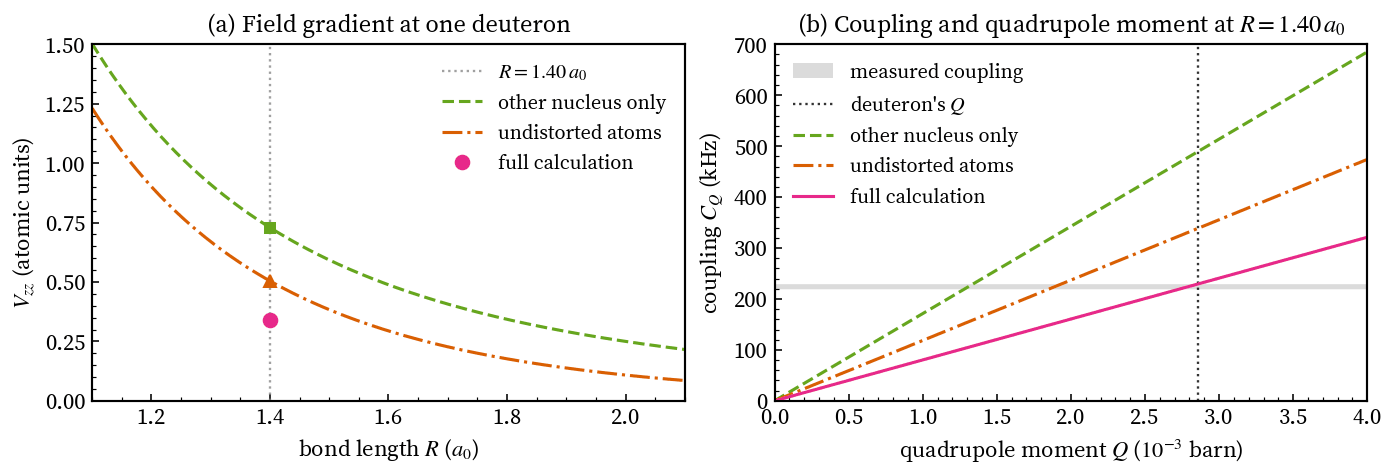

**The need.** A spectroscopy group has the quadrupole coupling of a deuteron in the D₂ molecule, a frequency in kilohertz. It wants the deuteron's quadrupole moment $Q$, an area that says how far the nuclear charge departs from a sphere. The result must lie within 10% of the reference value, wherever in the grey band the true coupling falls. Which of the three models in the figure should do the conversion?

**The link.** The two quantities are tied by

$$C_Q = \frac{eQV_{zz}}{h},$$

where $V_{zz}$ is the second derivative, along the bond, of the electrostatic potential that the rest of the molecule makes at the deuteron, with its isotropic part removed. No spectrum supplies $V_{zz}$; it has to be calculated. In panel (b) each model is therefore a straight line through the origin, and its slope is the gradient in other units: one atomic unit of $V_{zz}$ gives 235 kHz per $10^{-3}$ barn.

**Turning the tolerance into a specification.** Ten per cent either side of the dotted line in (b) allows $Q$ from 2.57 to 3.15 (in $10^{-3}$ barn). An acceptable line must cross the whole grey band, 220 to 230 kHz, between those limits.

- Steepest line: it meets the lower edge of the band at 2.57, so its slope is $220/2.57 = 85.6$, or $V_{zz} = 85.6/235 = 0.364$.
- Shallowest line: it meets the upper edge at 3.15, so its slope is $230/3.15 = 73.0$, or $V_{zz} = 73.0/235 = 0.311$.

Lay this window, 0.311 to 0.364, across panel (a) at the dotted bond length. Only one of the three markers falls inside it.

**The choice: the full calculation.** This is a full configuration-interaction treatment of the two electrons in a finite orbital set, with the nuclei held at $1.40\,a_0$. Its marker, at about 0.34, can move up by 0.02 or down by 0.03 before the specification fails.

The margin is more useful when expressed as a demand on the electrons, since the contribution of the other nucleus is exact at a given bond length. The drop from the green square to the magenta circle, about 0.39, is what the electrons cancel. The calculation may therefore underestimate that cancellation by about 5%, or overestimate it by about 8%.

Two known corrections use some of this room. Averaging over the molecule's vibration lowers $V_{zz}$ by about 0.005, and larger orbital sets lower it by roughly 1%. Both act downwards, where the margin is wider, and together they take less than a third of it. Relativity and corrections to the separation of nuclear and electronic motion are not included.

**Why the cheaper model fails.** The orange model places two unaltered hydrogen atoms side by side. Each deuteron's own electron cloud is then spherical about it and contributes nothing to $V_{zz}$, however dense it is; all the cancellation comes from the neighbour's cloud. Compare the drop from square to triangle with the drop from square to circle: the part still missing is the work of bonding, which reshapes the density around each nucleus. To see the cost, follow the orange line in (b) to the grey band and read down to the axis. The inferred moment is too small by about a third.

Nor can the bond length rescue this model. In (a) the orange curve enters the window only beyond about $1.5\,a_0$, while the mean bond length in the vibrational ground state is close to $1.44\,a_0$.

**What the choice certifies.** Precise values of the deuteron's $Q$ are themselves obtained by dividing a measured molecular coupling by a computed gradient. The dotted line in (b) is thus no independent measurement of the nucleus. Meeting the specification shows that this gradient is consistent with the reference $Q$. For the group, the practical rule is that a fractional error in $V_{zz}$ passes into $Q$ at nearly the same size and with opposite sign, so a sharper spectrum alone can't repair a poor electron density.